\section*{Mulliken limit of long-range charge transfer}

\subsection*{1. Statement}

A donor D and an acceptor A are neutral closed-shell molecules with fixed nuclei, whose centres lie a distance $R$ apart. The $z$ axis points from D to A. Hartree atomic units are used, the electron has charge $-1$, and the Hamiltonian is nonrelativistic and spin-free. The lowest charge-transfer (CT) excitation from D to A takes the pair from its ground state to the ion pair $\mathrm{D^+A^-}$, with both ions in their ground states. If $E_X$ is the ground-state energy of the isolated fragment $X$, the vertical ionisation energy and electron affinity are
\begin{equation}
I_D=E_{D^+}-E_D,\qquad A_A=E_A-E_{A^-}.
\label{IA}
\end{equation}
For a fragment with charge density $\rho$ (nuclei and electrons), and with $\mathbf r$ measured from its own centre, the charge, dipole and axial quadrupole are
\begin{equation}
q=\int\rho\,d^3r,\qquad \boldsymbol\mu=\int\rho\,\mathbf r\,d^3r,\qquad \Theta=\tfrac12\int\rho\,(3z^2-r^2)\,d^3r .
\label{moments}
\end{equation}
The symbol $\alpha_X$ denotes the $zz$ component of the static dipole polarisability. The letter $C$ denotes a constant independent of $R$, which may differ from one inequality to the next.

\paragraph{Premises.}
\begin{itemize}
\item[(P1)] The ground states of D, A, $\mathrm{D^+}$ and $\mathrm{A^-}$ are bound, have definite parity under inversion through the fragment centre, and have no degeneracy apart from the spin of the doublet ions. The detachment energy $A_A>0$ of the anion is the smallest of their four first ionisation energies, and $I_D>A_A$.
\item[(P2)] In the energies, overlap and exchange of electrons between the fragments are dropped. Each fragment then has a fixed electron number, and the interaction is expanded order by order in $1/R$, with no claim of convergence.
\item[(P3)] Transition moments are evaluated with antisymmetrised products of the states of the isolated fragments. Mixing of the CT state with local excitations is thereby left out.
\end{itemize}

\paragraph{Excitation energy.} For singlet and triplet alike,
\begin{equation}
\omega_{\rm CT}(R)=I_D-A_A-\frac1R+\frac{Q}{R^3}-\frac{\alpha_{D^+}+\alpha_{A^-}}{2R^4}+O(R^{-5}),
\label{main}
\end{equation}
where $Q=\Theta_{A^-}-\Theta_{D^+}$. The first three terms are the Mulliken limit, and the fourth is the leading permanent multipole term. The fifth contains the polarisabilities of the two ions; those of the neutral molecules do not enter at this order.

\paragraph{Oscillator strength.} Let $\mathbf M=\langle\Psi_0|\hat{\boldsymbol\mu}|\Psi_{\rm CT}\rangle$ be the transition moment from the ground state to the singlet CT state, and $f=\tfrac23\omega_{\rm CT}|\mathbf M|^2$. At large $R$,
\begin{equation}
f\le C e^{-kR}\qquad\text{for every } 0<k<\kappa=\sqrt{2(E_A-E_{A^-})}.
\label{fweak}
\end{equation}
The direct term of $\mathbf M$ is the one in which the dipole operator acts on the transferred electron and no other electron is exchanged. The strength computed from this term obeys the sharper bound
\begin{equation}
f_{\rm dir}\le C e^{-2kR}.
\label{fsharp}
\end{equation}

\paragraph{Crossing.} Let $\omega_{\rm loc}$ be the energy of a local excitation of one isolated neutral fragment, of definite parity and not degenerate with another state of the neutral pair apart from spin. If $\delta=I_D-A_A-\omega_{\rm loc}$ is positive and small enough to place the crossing in the range of (P2), the two levels cross at
\begin{equation}
R_c=\frac1\delta-Q\,\delta+\frac{\alpha_{D^+}+\alpha_{A^-}}{2}\,\delta^2+O(\delta^3).
\label{Rc}
\end{equation}
In the Mulliken limit this is $R_c=1/(I_D-A_A-\omega_{\rm loc})$.

\paragraph{A model stacked pair.} Take two planar, centrosymmetric process-gas molecules stacked face to face, in the manner of an ethylene--tetrafluoroethylene pair, with $z$ normal to both planes. All parameters are assumed, so the numbers describe the model and not those two molecules. The assumed energies are $I_D=10$ eV, $A_A=1$ eV and $\omega_{\rm loc}=7.5$ eV. In atomic units, the assumed polarisabilities are $\alpha_{D^+}=20$ and $\alpha_{A^-}=60$, and the assumed quadrupoles are $\Theta_{D^+}=1$ and $\Theta_{A^-}=-3$. The terms of Eq.~\eqref{main}, in eV, are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (\AA) & Coulomb & quadrupole & polarisation & $\omega_{\rm CT}$\\
\hline
8 & $-1.800$ & $-0.032$ & $-0.021$ & $7.148$\\
12 & $-1.200$ & $-0.009$ & $-0.004$ & $7.787$\\
16 & $-0.900$ & $-0.004$ & $-0.001$ & $8.095$\\
\hline
\end{tabular}
\end{center}

The CT level lies below the local excitation in the first row and above it in the other two. The Mulliken limit puts the crossing at 9.60 \AA. The three terms of Eq.~\eqref{Rc} move it outward to 9.78 \AA, and numerical solution of $\omega_{\rm CT}=\omega_{\rm loc}$ with the terms shown in Eq.~\eqref{main} gives 9.77 \AA. The limiting decay length in Eq.~\eqref{fsharp} is $1/(2\kappa)=0.98$ \AA.

The CT level rises with separation and passes through the local excitation at $R_c=9.77$ \AA, slightly farther out than its Mulliken limit does. The figure compares that limit with all the terms shown in Eq.~\eqref{main}, for $I_D-A_A=9$ eV and $\omega_{\rm loc}=7.5$ eV, and with $Q=-4$ and $\alpha_{D^+}+\alpha_{A^-}=80$ in atomic units. The quadrupole and polarisation terms both lower the level in this model, and the two curves merge as these terms die away at large $R$.

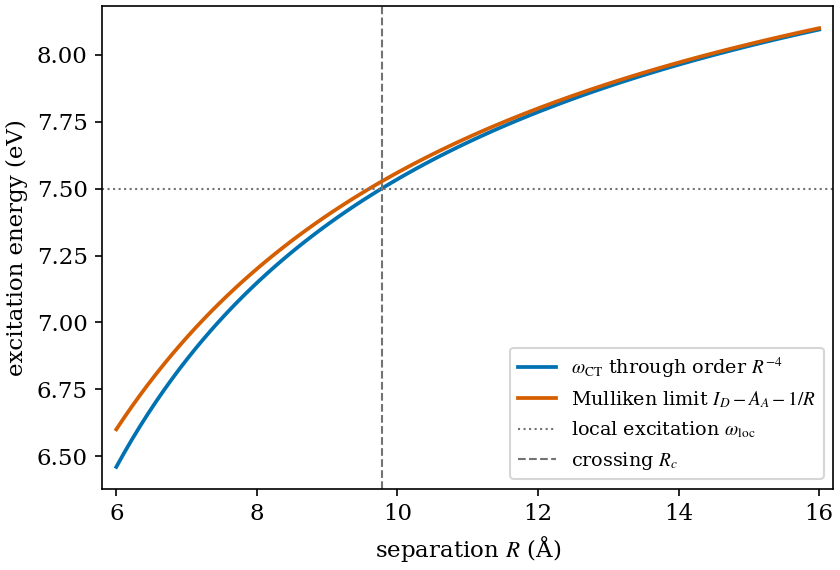

\paragraph{Density tails.} Both derivations use the exponential decay theorem for Coulomb bound states: a state with first ionisation energy $I>0$ has an electron density that obeys
\begin{equation}
n(\mathbf r)\le C e^{-2kr}\qquad\text{for every } k<\sqrt{2I}.
\label{tail}
\end{equation}
By (P1), any $k<\kappa$ serves for all four fragment states at once.

\subsection*{2. First derivation: perturbation theory in fragment states}

The method is to compute the energies of the ion pair and of the neutral pair by Rayleigh--Schr\"odinger theory and to subtract them.

\paragraph{The interaction operator.} Write $\hat H=\hat H_D+\hat H_A+\hat V$. Let the particles of D have charges $e_i$ and positions $\mathbf a_i$ relative to the donor centre, and those of A charges $e_j$ and positions $\mathbf b_j$ relative to the acceptor centre. Then
\begin{equation}
\hat V=\sum_{i\in D}\sum_{j\in A}\frac{e_ie_j}{|R\hat{\mathbf z}+\mathbf b_j-\mathbf a_i|}.
\end{equation}
With $\mathbf s=\mathbf b_j-\mathbf a_i$, the Taylor expansion of each denominator is
\begin{equation}
\frac1{|R\hat{\mathbf z}+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+O(R^{-4}).
\end{equation}
Summation over the particles, with the operators corresponding to Eq.~\eqref{moments}, gives
\begin{equation}
\begin{aligned}
\hat V={}&\frac{q_Dq_A}{R}+\frac{q_A\hat\mu_D^z-q_D\hat\mu_A^z}{R^2}\\
&+\frac{q_A\hat\Theta_D+q_D\hat\Theta_A+\hat{\boldsymbol\mu}_D\cdot\hat{\boldsymbol\mu}_A-3\hat\mu_D^z\hat\mu_A^z}{R^3}+O(R^{-4}).
\end{aligned}
\label{V}
\end{equation}
In general the coefficient of $R^{-(l+l'+1)}$ couples a multipole of rank $l$ on D to one of rank $l'$ on A. By (P2), $q_D$ and $q_A$ are fixed numbers, so the ionic and neutral sectors are treated separately. The unperturbed states in each are products of fragment eigenstates.

\paragraph{The ion pair.} Here $q_D=1$ and $q_A=-1$, and the unperturbed energy is $E_{D^+}+E_{A^-}$. The two doublets combine to a singlet and a triplet. Since $\hat V$ contains no spin and exchanges no electrons, all four spin states shift equally, and nondegenerate perturbation theory applies.

The first-order energy is the expectation value of Eq.~\eqref{V}. Multipoles of odd rank have zero expectation value in states of definite parity. This removes the $R^{-2}$ term and the dipole--dipole term. It also removes the whole $R^{-4}$ term, because $l+l'=3$ forces one rank to be odd. There remains
\begin{equation}
E^{(1)}=-\frac1R+\frac{\Theta_{A^-}-\Theta_{D^+}}{R^3}+O(R^{-5}).
\label{E1}
\end{equation}

The charge--charge term is a multiple of the identity and has no off-diagonal elements. The leading off-diagonal coupling is therefore $-(\hat\mu_D^z+\hat\mu_A^z)/R^2$. Its first part excites the cation and leaves the anion in its ground state, and its second part does the reverse. The two sets of intermediate states are orthogonal, so no cross term arises in second order:
\begin{equation}
E^{(2)}=-\frac1{R^4}\sum_{X=D^+,A^-}\;\sum_{m\ne0}\frac{|\langle m|\hat\mu_X^z|0\rangle|^2}{\omega_m^X}+O(R^{-5}).
\end{equation}
Here $\omega_m^X$ are the excitation energies of the ion $X$, and the sum includes its continuum. The same second-order formula for a uniform field $F$, with perturbation $-F\hat\mu^z_X$ and energy shift $-\alpha_XF^2/2$, identifies
\begin{equation}
\alpha_X=2\sum_{m\ne0}\frac{|\langle m|\hat\mu_X^z|0\rangle|^2}{\omega_m^X},
\label{sos}
\end{equation}
so that
\begin{equation}
E^{(2)}=-\frac{\alpha_{D^+}+\alpha_{A^-}}{2R^4}+O(R^{-5}).
\label{E2}
\end{equation}
Every other second-order term has one factor of order $R^{-3}$ or smaller and another of order $R^{-2}$ or smaller, and so belongs to the remainder. A constant in $\hat V$ cancels from all orders beyond the first. Third and higher orders thus contain at least three factors of order $R^{-2}$ and are $O(R^{-6})$.

\paragraph{The neutral pair.} With $q_D=q_A=0$, Eq.~\eqref{V} begins with the dipole--dipole term. By parity, the first term that can have a nonzero expectation value is the quadrupole--quadrupole coupling, of order $R^{-5}$. The second order begins with the square of the dipole--dipole term, which is the dispersion energy of order $R^{-6}$. Hence
\begin{equation}
E_0(R)=E_D+E_A+O(R^{-5}).
\label{E0}
\end{equation}
Neither neutral molecule produces a field of order $R^{-2}$ at its partner, which is why no $R^{-4}$ term appears here. Subtracting Eq.~\eqref{E0} from $E_{D^+}+E_{A^-}+E^{(1)}+E^{(2)}$ and using Eq.~\eqref{IA} gives Eq.~\eqref{main}.

\paragraph{The transition moment.} Let $\hat\psi_\sigma(\mathbf r)$ annihilate an electron of spin $\sigma$, and let $\bar\sigma$ be the opposite spin. The Dyson amplitudes for removal from D and attachment to A are
\begin{equation}
d(\mathbf r)=\langle D^+,\bar\sigma|\hat\psi_\sigma(\mathbf r)|D\rangle,\qquad a(\mathbf r)=\langle A|\hat\psi_\sigma(\mathbf r)|A^-,\sigma\rangle,
\end{equation}
with phases chosen to make them real and independent of $\sigma$. The singlet CT state is a sum of two products, one for each spin of the transferred electron, each with coefficient $1/\sqrt2$. In the direct term, the density operator $\sum_\sigma\hat\psi_\sigma^\dagger\hat\psi_\sigma$ takes the extra electron from the anion and restores it to the cation. Each spin contributes $da/\sqrt2$ to the transition density, so, with the origin at the donor centre,
\begin{equation}
\mathbf M_{\rm dir}=-\sqrt2\int\mathbf r\,d(\mathbf r)\,a(\mathbf r)\,d^3r .
\end{equation}
For the triplet the two contributions cancel.

Inserting a complete set of cation states into $n_D=\sum_\sigma\langle D|\hat\psi_\sigma^\dagger\hat\psi_\sigma|D\rangle$ writes the density as a sum of squares, one of which is $d^2$. Thus $d^2\le n_D$, and in the same way $a^2\le n_{A^-}$. Choose $k<\kappa<k_D<\sqrt{2I_D}$, as (P1) allows. The distance from the acceptor centre obeys the triangle inequality $r_A\ge R-r$, so Eq.~\eqref{tail} gives
\begin{equation}
|d\,a|\le Ce^{-k_Dr}e^{-kr_A}\le Ce^{-kR}e^{-(k_D-k)r}.
\label{product}
\end{equation}
The remaining integral does not depend on $R$:
\begin{equation}
|\mathbf M_{\rm dir}|\le Ce^{-kR}\int_0^\infty4\pi r^3e^{-(k_D-k)r}\,dr=\frac{24\pi C}{(k_D-k)^4}\,e^{-kR}.
\end{equation}
Since $\omega_{\rm CT}$ tends to a finite limit, squaring proves Eq.~\eqref{fsharp}.

\subsection*{3. Second derivation: density response and the work of separation}

The method is to find the CT energy at infinite separation from the chemical potentials, to find the force between the fragments from their densities, and to integrate the force. No excited states of the fragments are introduced.

\paragraph{The limit of infinite separation.} Assume that the ground-state energy of each fragment is convex in the integer electron number. By the theorem of Perdew, Parr, Levy and Balduz, the ensemble energy at fractional electron number $N$ is then linear between adjacent integers. Its slope $\partial E/\partial N$ is $-I_D$ for a donor that has lost a fraction $\eta$ of an electron, and $-A_A$ for an acceptor that has gained it. Moving a whole electron costs
\begin{equation}
\omega_\infty=\int_0^1\left(\frac{\partial E_A}{\partial N}-\frac{\partial E_D}{\partial N}\right)d\eta=I_D-A_A .
\label{winf}
\end{equation}
By Janak's theorem, each slope equals the energy of the Kohn--Sham level whose occupation is changing. Take Kohn--Sham potentials that vanish at infinity for the isolated neutral molecules. On the donor the slope is the highest occupied level $\varepsilon_H^D$. On the acceptor it is $\varepsilon_L^A+\Delta_A$, where $\varepsilon_L^A$ is the lowest empty level and the derivative discontinuity $\Delta_A$ is the constant by which the exchange--correlation potential jumps as $N$ passes the integer. Therefore
\begin{equation}
\omega_\infty=\Delta\varepsilon+\Delta_A,\qquad \Delta\varepsilon=\varepsilon_L^A-\varepsilon_H^D .
\label{gap}
\end{equation}

\paragraph{The force theorem.} At finite $R$, couple the two fragment density functionals through the electrostatic energy of their charge densities:
\begin{equation}
E=E_D[n_D]+E_A[n_A]+U,\qquad U=\iint\frac{\rho_D(\mathbf r)\rho_A(\mathbf r')}{|R\hat{\mathbf z}+\mathbf r'-\mathbf r|}\,d^3r\,d^3r'.
\label{functional}
\end{equation}
Each density is referred to its own centre, and correlation between the fragments is omitted. The densities make $E$ stationary at fixed electron numbers, so their change with $R$ drops out of the derivative:
\begin{equation}
\frac{dE}{dR}=\left.\frac{\partial U}{\partial R}\right|_{n_D,n_A}=-G(R).
\label{force}
\end{equation}
Here $G$ is the $z$ component of the classical force that the charge density of D exerts on that of A.

\paragraph{The induced dipoles.} A uniform field $F$ along $z$ adds the potential energy $\delta v=Fz$ for each electron. The density of an ion changes by $\delta n=\int\chi\,\delta v$, where the static response function solves
\begin{equation}
\chi=\chi_s+\chi_sf_{\rm Hxc}\chi .
\label{dyson}
\end{equation}
In this equation $\chi_s$ is the Kohn--Sham response and $f_{\rm Hxc}$ the Hartree--exchange--correlation kernel of that ion at zero frequency, and products include integration over space and summation over spin. The induced dipole is $p=-\int z\,\delta n\,d^3r=\alpha F$, with
\begin{equation}
\alpha=-\iint z\,\chi(\mathbf r,\mathbf r')\,z'\,d^3r\,d^3r'
\label{alphachi}
\end{equation}
and $\chi$ summed over both spin indices.

The cation produces the field $+1/R^2$ at the acceptor. The anion attracts a positive test charge at the donor, so its field there is also $+1/R^2$. Corrections to these fields begin with the quadrupole field, of order $R^{-4}$. By inversion symmetry, no dipole is induced linearly by a field gradient or quadratically by a uniform field. Hence
\begin{equation}
p_D=\frac{\alpha_{D^+}}{R^2}+O(R^{-4}),\qquad p_A=\frac{\alpha_{A^-}}{R^2}+O(R^{-4}).
\label{dipoles}
\end{equation}

\paragraph{The force.} On the axis, the polarised cation has the potential $1/z+p_D/z^2+\Theta_{D^+}/z^3+\dots$, and so the field
\begin{equation}
F(z)=\frac1{z^2}+\frac{2p_D}{z^3}+\frac{3\Theta_{D^+}}{z^4}+\dots
\end{equation}
A body with moments $q$, $p$ and $\Theta$ in an axially symmetric field feels the force $qF+pF'+\tfrac12\Theta F''+\dots$, where primes are derivatives along the axis. The charge $-1$ of the anion couples to all three terms of $F$. Its dipole and quadrupole couple to the first term, for which $F'=-2/R^3$ and $F''=6/R^4$. Thus
\begin{equation}
G=-\frac1{R^2}-\frac{2(p_D+p_A)}{R^3}+\frac{3(\Theta_{A^-}-\Theta_{D^+})}{R^4}+O(R^{-6}).
\end{equation}
The remainder starts with the quadrupole--quadrupole and charge--hexadecapole forces. An induced dipole acting on a quadrupole, or an induced quadrupole acting on a charge, contributes at order $R^{-7}$, and the force between the two induced dipoles is of order $R^{-8}$. Substituting Eq.~\eqref{dipoles} into this force and using Eq.~\eqref{force} gives, for the ion pair,
\begin{equation}
\frac{dE}{dR}=\frac1{R^2}-\frac{3Q}{R^4}+\frac{2(\alpha_{D^+}+\alpha_{A^-})}{R^5}+O(R^{-6}).
\label{slope}
\end{equation}
The neutral molecules have neither charges nor permanent dipoles, so the force between them is $O(R^{-6})$. Equation~\eqref{slope} is therefore also $d\omega_{\rm CT}/dR$.

\paragraph{The work integral.} Integration inward from infinity yields
\begin{equation}
\omega_{\rm CT}(R)=\omega_\infty-\int_R^\infty\frac{d\omega_{\rm CT}}{dR'}\,dR'=\omega_\infty-\frac1R+\frac Q{R^3}-\frac{\alpha_{D^+}+\alpha_{A^-}}{2R^4}+O(R^{-5}).
\end{equation}
With Eq.~\eqref{winf} this is Eq.~\eqref{main}. The factor $1/2$ has come from $\int_R^\infty2R'^{-5}dR'=1/(2R^4)$. Each induced dipole has the electrostatic energy $-pF=-\alpha/R^4$ in $U$, so the remainder $+\alpha/(2R^4)$ is the internal energy spent in polarising that ion.

\paragraph{The transition moment from electron counting.} Divide space by the plane $z=R/2$. Let $\hat P$ project onto the configurations that have $N_D$ electrons on the donor side, where $N_D$ is the electron number of the neutral donor. This projector commutes with the dipole operator and with permutations of the electrons. Inserting $1=(1-\hat P)+\hat P$ into $\mathbf M$ and applying the Cauchy--Schwarz inequality gives, for each Cartesian component,
\begin{equation}
|M_i|\le\|(1-\hat P)\Psi_0\|\,\|\hat\mu_i\Psi_{\rm CT}\|+\|\hat\mu_i\Psi_0\|\,\|\hat P\Psi_{\rm CT}\|.
\label{CS}
\end{equation}
The norms containing $\hat\mu_i$ grow at most linearly with $R$.

In a simple product of neutral states, a count other than $N_D$ requires at least one electron to lie across the plane from its own fragment. In a product of ionic states, the count $N_D$ requires the same. The probability of such an event is at most the mean number of these electrons, which is the integral of the fragment densities beyond the plane. By Eq.~\eqref{tail}, each such integral is bounded by a constant times
\begin{equation}
\int_{R/2}^\infty2\pi r\left(r-\frac R2\right)e^{-2kr}\,dr=\frac{\pi}{2k^3}\left(1+\frac{kR}{2}\right)e^{-kR},
\end{equation}
where $2\pi r(r-R/2)$ is the area of a sphere of radius $r$ beyond the plane. Antisymmetrisation and spin coupling form a sum of a fixed number of such products, with a normalisation that tends to a constant, so they change the bound by a constant factor. Equation~\eqref{CS} then gives $|\mathbf M|^2\le C(1+R)^3e^{-kR}$. The power of $R$ is absorbed by starting from a slightly larger $k$ that is still below $\kappa$, which proves Eq.~\eqref{fweak}. The same argument with $\hat\mu_i$ replaced by $1$ bounds the overlap of the two states, so orthogonalising them preserves the result.

\subsection*{4. Consequences}

\paragraph{The crossing distance.} The argument for Eq.~\eqref{E0} used neutrality, definite parity and the absence of degeneracy. It therefore holds for the locally excited pair as well, and the local excitation energy is $\omega_{\rm loc}+O(R^{-5})$. Equating this to Eq.~\eqref{main}, with $u=1/R_c$ and $\alpha_\Sigma=\alpha_{D^+}+\alpha_{A^-}$, gives
\begin{equation}
u=\delta+Qu^3-\tfrac12\alpha_\Sigma u^4+O(u^5).
\end{equation}
A small positive root requires $\delta>0$. One iteration from $u=\delta$ gives
\begin{equation}
u=\delta\left[1+Q\delta^2-\tfrac12\alpha_\Sigma\delta^3+O(\delta^4)\right],
\end{equation}
whose reciprocal is Eq.~\eqref{Rc}. The slope in Eq.~\eqref{slope} is positive at large $R$, so the CT level passes through the local one from below as $R$ increases.

\paragraph{The kernel.} Restrict the linear-response equations of the pair to the single transition between the real, bound Kohn--Sham orbitals $\varphi_H^D$ and $\varphi_L^A$ of the isolated molecules, with $\Delta\varepsilon>0$. For the singlet they read
\begin{equation}
\begin{pmatrix}\Delta\varepsilon+K&K\\-K&-\Delta\varepsilon-K\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\Y\end{pmatrix},
\end{equation}
where $K=2\iint\Phi(\mathbf r)f_{\rm Hxc}(\mathbf r,\mathbf r',\omega)\Phi(\mathbf r')\,d^3r\,d^3r'$ contains the spin-averaged kernel of the pair and $\Phi=\varphi_H^D\varphi_L^A$. The determinant condition is $\omega^2=\Delta\varepsilon^2+2\Delta\varepsilon K$. By Eqs.~\eqref{main} and \eqref{gap}, the root equals $\omega_{\rm CT}$ if
\begin{equation}
K=\frac{\omega_{\rm CT}+\Delta\varepsilon}{2\Delta\varepsilon}\left(\Delta_A-\frac1R+O(R^{-3})\right).
\end{equation}
This falls no faster than $1/R$, whereas $\int\Phi^2d^3r$ decays exponentially by the triangle inequality used in Eq.~\eqref{product}. In this single-transition model the ratio $|K|/\int\Phi^2d^3r$ must therefore grow exponentially with $R$. A kernel for which it grows at most as a power gives $\omega=\Delta\varepsilon$ up to exponentially small terms, and misses both $\Delta_A$ and $-1/R$.

\subsection*{5. What each route assumes}

\paragraph{Shared premises.} Both routes use (P1) to (P3) and the decay theorem, Eq.~\eqref{tail}. The bound anion is needed to define $\alpha_{A^-}$ and to make $\kappa$ positive. Inversion symmetry removes the odd permanent multipoles. Without it, Eq.~\eqref{V} adds permanent terms from order $R^{-2}$ onward, while Eq.~\eqref{E2} keeps its form. By (P2), neither route yields a singlet--triplet splitting or a coupling between the CT and local states, so $R_c$ is the crossing of the uncoupled levels.

\paragraph{The perturbative route.} The first route assumes complete sets of many-electron fragment states and a finite sum in Eq.~\eqref{sos}. It needs no density functional and no convexity in the electron number. It retains correlation between the fragments, and it shows that dispersion begins at order $R^{-6}$. Its bound on the oscillator strength has the larger exponent, but applies to the direct term of the transition moment.

\paragraph{The density route.} The second route assumes convexity in the electron number, Kohn--Sham representability of the fragment densities, and stationary densities that can be followed continuously from infinite separation down to $R$. It omits correlation between the fragments by the choice of Eq.~\eqref{functional}; the first route shows that this omission lies within the remainder of Eq.~\eqref{main}. Its inputs are the slopes of the fragment energies and the quadrupoles and static responses of the separate ions, so it does not need the kernel of the pair. Its bound on the oscillator strength has the smaller exponent, but covers all exchange terms of the antisymmetrised products.

\paragraph{Agreement of the coefficients.} In terms of the real transition densities $n_m$ of an ion, the static response function has the spectral form
\begin{equation}
\chi(\mathbf r,\mathbf r')=-2\sum_{m\ne0}\frac{n_m(\mathbf r)\,n_m(\mathbf r')}{\omega_m}.
\end{equation}
Substitution into Eq.~\eqref{alphachi} reproduces Eq.~\eqref{sos}. The two routes therefore give the same $R^{-4}$ coefficient, provided that the kernel in Eq.~\eqref{dyson} reproduces the static response of each ion.